# Twinned-nucleus penalty in layer growth on close-packed faces

## Statement

A layer that grows on a (111) face can nucleate in two orientations that differ by a rotation of 180° about the surface normal. Each is the twin of the other. The orientation of lower energy is called **normal**, the other **faulted**.

Let $D>0$ be the driving force per atom, which is the free energy released when one atom passes from the adatom population into the interior of a wide normal island. Let $s>0$ be the fault cost per atom, which is the extra free energy of the faulted interior. Let $G^*$ be the barrier for a normal nucleus. If both kinds of nucleus have the same shape and the same edge energy, then for $D>s$ the faulted barrier is

$$G_f^*=G^*\,\frac{D}{D-s},$$

and with equal prefactors the ratio of faulted to normal nucleation rates is

$$\mathcal R=\exp\!\left[-\frac{G^*\,s}{(D-s)\,k_BT}\right].$$

For $D\le s$ a faulted island has no critical size and gains nothing by growing.

**Conventions.** The nucleus is one layer high and holds $n$ atoms, one for each cell of a triangular surface lattice with spacing $a$. For a compound layer, "atom" means one growth unit. The free energy $G(n)$ is counted from $n$ atoms in the adatom population, so a positive value is a cost. Area terms, such as the change of interface energy, are contained in $D$ and $s$. The size $n$ is treated as continuous except where a sum over $n$ is written. Temperature and adatom density are constant during nucleation and common to both orientations.

## Problem 1. Free energy of a nucleus

A nucleus is a regular hexagon with sides along the close-packed rows. Each length $a$ of its edge costs $\varepsilon$. Show that

$$G(n)=-nD+2\sqrt{\kappa n},\qquad \kappa=3\varepsilon^2 .$$

**Solution.** Let the side be $\ell a$. The hexagon has the area $\tfrac{3\sqrt3}{2}\ell^2a^2$, and one cell of the triangular lattice has the area $\tfrac{\sqrt3}{2}a^2$. Their quotient is the number of atoms,

$$n=3\ell^2 .$$

The perimeter is $6\ell a$, so the edge costs $6\ell\varepsilon$. With $\ell=\sqrt{n/3}$ this becomes

$$6\varepsilon\sqrt{n/3}=2\sqrt3\,\varepsilon\sqrt n=2\sqrt{\kappa n}.$$

The interior contributes $-nD$, and the sum is the stated $G(n)$.

A rotation by 180° maps the regular hexagon onto itself. Both orientations can therefore have the same outline, and equal edge energy $\varepsilon$ then gives them the same $\kappa$. Another fixed shape changes the number 3 in $\kappa$ but keeps the form of $G(n)$, because at fixed shape the perimeter grows as $\sqrt n$.

## Problem 2. Critical size and normal barrier

Show that $G(n)$ has a single maximum, at

$$n^*=\frac{\kappa}{D^2},\qquad G^*=\frac{\kappa}{D}=n^*D .$$

**Solution.** Completing the square in $\sqrt n$ gives

$$G(n)=\frac{\kappa}{D}-D\left(\sqrt n-\frac{\sqrt\kappa}{D}\right)^2 .$$

The second term is never positive and vanishes at $\sqrt n=\sqrt\kappa/D$ alone. This fixes $n^*$, and the first term is the barrier. Multiplying $n^*$ by $D$ returns $\kappa/D$.

At the maximum the interior has released $n^*D=G^*$, while the edge has cost $2\sqrt{\kappa n^*}=2G^*$. The barrier is thus half the edge cost of the critical nucleus.

## Problem 3. Faulted barrier

Each atom of a faulted nucleus costs $s$ more. Show that for $D>s$

$$G_f^*=G^*\frac{D}{D-s},\qquad G_f^*-G^*=\frac{G^*s}{D-s}=s\sqrt{n^*n_f^*},$$

where $n_f^*$ is the critical size of the faulted nucleus. Show also that no barrier top exists for $D\le s$.

**Solution.** The faulted free energy is

$$G_f(n)=G(n)+ns=-n(D-s)+2\sqrt{\kappa n}.$$

It has the form treated in Problem 2, with $D-s$ in place of $D$ and the same $\kappa$. Hence for $D>s$

$$n_f^*=\frac{\kappa}{(D-s)^2},\qquad G_f^*=\frac{\kappa}{D-s}.$$

Inserting $\kappa=G^*D$ gives the faulted barrier. The difference of the barriers is

$$\frac{\kappa}{D-s}-\frac{\kappa}{D}=\frac{\kappa s}{D(D-s)}=\frac{G^*s}{D-s}.$$

Since $\sqrt{n^*n_f^*}=\kappa/[D(D-s)]$, the same difference equals $s\sqrt{n^*n_f^*}$. The penalty is the fault cost per atom times the geometric mean of the two critical sizes. It exceeds $n^*s$, because the faulted nucleus must also grow to a larger critical size.

For $D\le s$ the slope is

$$\frac{dG_f}{dn}=(s-D)+\sqrt{\kappa/n}>0$$

at every finite $n$. The free energy then rises with size throughout, and there is no critical nucleus.

## Problem 4. Ratio of nucleation rates

Each orientation nucleates at a rate $J=A\exp(-\text{barrier}/k_BT)$ with the same prefactor $A$. Derive $\mathcal R$, find its form for small $s$, and show that at fixed $\kappa$, $s$ and $T$ it rises with the driving force.

**Solution.** The common prefactor cancels in the quotient:

$$\mathcal R=\frac{J_f}{J}=\exp\!\left[-\frac{G_f^*-G^*}{k_BT}\right]=\exp\!\left[-\frac{G^*s}{(D-s)k_BT}\right].$$

To first order in $s$ the exponent is $-G^*s/(Dk_BT)$. With $G^*=n^*D$,

$$\ln\mathcal R\simeq-\frac{n^*s}{k_BT}.$$

In this limit the penalty is the fault energy of a nucleus of the normal critical size.

The barrier $G^*$ itself depends on $D$. With $G^*=\kappa/D$ the full dependence is

$$\ln\mathcal R=-\frac{\kappa s}{k_BT\,D(D-s)},\qquad
\frac{\partial\ln\mathcal R}{\partial D}=\frac{\kappa s(2D-s)}{k_BT\,D^2(D-s)^2}>0 .$$

The ratio rises from 0 as $D$ leaves the threshold $s$, and it tends to 1 as $D\to\infty$. A stronger driving force therefore weakens the selection of the normal orientation.

## Problem 5. Prefactors for attachment at the edge

Let atoms attach to a nucleus at a rate $\omega_n=w\sqrt n$, proportional to its edge length, with the same $w$ for both orientations. Show that the steady-state rates obey

$$\frac{J_f}{J}=\sqrt{1-\frac sD}\;\mathcal R .$$

**Solution.** Let $c_n$ be the density of nuclei of size $n$, and let $N_n=N_0\exp[-G(n)/k_BT]$ be the density that would balance attachment and detachment at the given adatom density. Detailed balance sets the detachment rate from size $n+1$ equal to $\omega_nN_n/N_{n+1}$. The net rate from size $n$ to $n+1$ is then

$$J=\omega_nN_n\left(\frac{c_n}{N_n}-\frac{c_{n+1}}{N_{n+1}}\right).$$

In the steady state $J$ does not depend on $n$. Dividing by $\omega_nN_n$ and summing from $n=1$ to $M$ leaves the two end terms. Take $c_1=N_1$, and let nuclei leave the count at size $M+1$, so that $c_{M+1}=0$. Then

$$\frac1J=\sum_{n=1}^{M}\frac{1}{\omega_nN_n}=\frac{1}{wN_0}\sum_{n=1}^{M}\frac{e^{G(n)/k_BT}}{\sqrt n}.$$

Let the maximum be broad on the scale of one atom and lie well inside the summed range. The sum is then replaced by an integral. With $n=u^2$ and $dn/\sqrt n=2\,du$ the exponent is quadratic in $u$, and the limits are extended to infinity:

$$2\int_{-\infty}^{\infty}\exp\!\left[\frac{2\sqrt\kappa\,u-Du^2}{k_BT}\right]du
=2\sqrt{\frac{\pi k_BT}{D}}\;e^{G^*/k_BT}.$$

The normal rate is therefore

$$J=\frac{wN_0}{2}\sqrt{\frac{D}{\pi k_BT}}\;e^{-G^*/k_BT}.$$

For the faulted rate $D$ is replaced by $D-s$, while $w$, $N_0$ and $\kappa$ stay the same. The quotient has the stated square root in front of $\mathcal R$. This factor is smaller than 1, so the faulted share lies below its value for equal prefactors.

## Problem 6. Edge energy that cancels the penalty

Now let the faulted nucleus have a different edge energy $\varepsilon_f$. Find the value at which both barriers are equal.

**Solution.** The faulted barrier becomes $3\varepsilon_f^2/(D-s)$, and the normal one is $3\varepsilon^2/D$. They are equal when

$$\frac{\varepsilon_f}{\varepsilon}=\sqrt{1-\frac sD}.$$

Below this value the faulted nucleus has the lower barrier, although its interior has the higher energy. The premise of equal edge energies thus decides the sign of the penalty as well as its size.

## Problem 7. Supersaturation limit for a tolerated ratio

The adatoms form a dilute ideal lattice gas of density $c$, and $c_0$ is the density in equilibrium with a wide normal island. Let $\sigma=c/c_0>1$. With equal prefactors and equal edge energies, find the largest $\sigma$ at which $\mathcal R$ does not exceed a chosen $r$, where $0<r<1$.

**Solution.** The chemical potential of a dilute ideal lattice gas is a constant plus $k_BT\ln c$. Its excess over the equilibrium value is the driving force,

$$D=k_BT\ln\sigma .$$

Put $\Lambda=\ln(1/r)$. For $D>s$ the condition $\mathcal R\le r$ reads

$$\frac{\kappa s}{k_BT\,D(D-s)}\ge\Lambda
\quad\Longleftrightarrow\quad
D^2-sD-\frac{\kappa s}{k_BT\Lambda}\le0 .$$

The quadratic is negative at $D=s$, so the condition holds from there up to the larger root:

$$D_{\max}=\frac s2+\sqrt{\frac{s^2}{4}+\frac{\kappa s}{k_BT\,\Lambda}},\qquad
\sigma_{\max}=e^{D_{\max}/k_BT}.$$

Faulted islands can grow at all if $D>s$, which means $\sigma>\sigma_s=e^{s/k_BT}$. The window $\sigma_s<\sigma\le\sigma_{\max}$ admits faulted nuclei at no more than the tolerated ratio. For $1<\sigma\le\sigma_s$ normal islands alone have a critical size.

## Problem 8. CoSi₂ on Si(111)

Consider a model CoSi₂ layer on Si(111) at 800 K. One growth unit is one formula unit and occupies one surface cell. Silicon is supplied at a fixed chemical potential, so each unit draws one Co atom from a dilute Co adatom gas with $\sigma=$ 9. The assumed edge energy is $\varepsilon=$ 0.3 eV per length $a$ in both orientations, and the assumed fault cost is $s=$ 0.03 eV per unit. Find the barriers, the nucleation ratio and the largest $\sigma$ for a tolerated ratio $r=$ 0.01.

**Solution.** One Co atom enters per growth unit, so Problem 7 gives $D=k_BT\ln\sigma=$ 0.151 eV. This exceeds $s$, and both orientations have a critical nucleus. Problems 2 and 3 give:

| Quantity | Normal | Faulted |
|---|---:|---:|
| Net driving force per unit (eV) | 0.151 | 0.121 |
| Critical size (units) | 11.8 | 18.3 |
| Barrier (eV) | 1.78 | 2.22 |

The barriers differ by 0.440 eV. With equal prefactors the ratio is

$$\mathcal R=\exp\!\left[-\frac{G^*s}{(D-s)k_BT}\right],$$

which has the value 0.00169. The faulted share of all nuclei, $\mathcal R/(1+\mathcal R)$, is 0.168 percent.

With edge attachment the closed form of Problem 5 gives a ratio of 0.00151. The direct sum over sizes from 1 to 120, without the integral, gives 0.00151.

The limits on the supersaturation are $\sigma_s=$ 1.55 and $\sigma_{\max}=$ 12.7. The chosen $\sigma$ lies between them, so the tolerated ratio is kept. Changing the adatom density at the same temperature gives:

| $\sigma$ | $D$ (eV) | $n^*$ | $\mathcal R$ |
|---:|---:|---:|---:|
| 6 | 0.124 | 17.7 | 3.83 × 10⁻⁵ |
| 9 | 0.151 | 11.8 | 0.00169 |
| 18 | 0.199 | 6.80 | 0.0307 |

The last row lies above $\sigma_{\max}$ and breaks the tolerance. In this model a lower Co adatom density at fixed temperature favours a single orientation, because it enlarges both critical nuclei and with them the total fault cost at the barrier.

Supersaturation $\sigma$ is varied in the plot of $\mathcal R$ for equal prefactors, while $T=$ 800 K, $\varepsilon=$ 0.3 eV and $s=$ 0.03 eV are held fixed. On the logarithmic scale the ratio climbs steeply at first and then flattens, and it crosses the tolerated value $r=$ 0.01 at $\sigma_{\max}=$ 12.7.

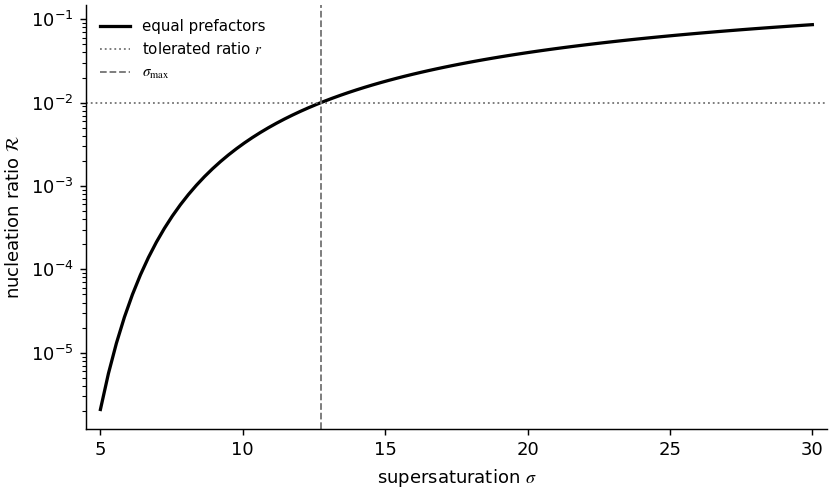

By Problem 6 the barriers become equal if the faulted edge energy is lower than the normal one by 10.4 percent. The computed selection therefore rests on the assumed equality of the edge energies as well as on the assumed $s$.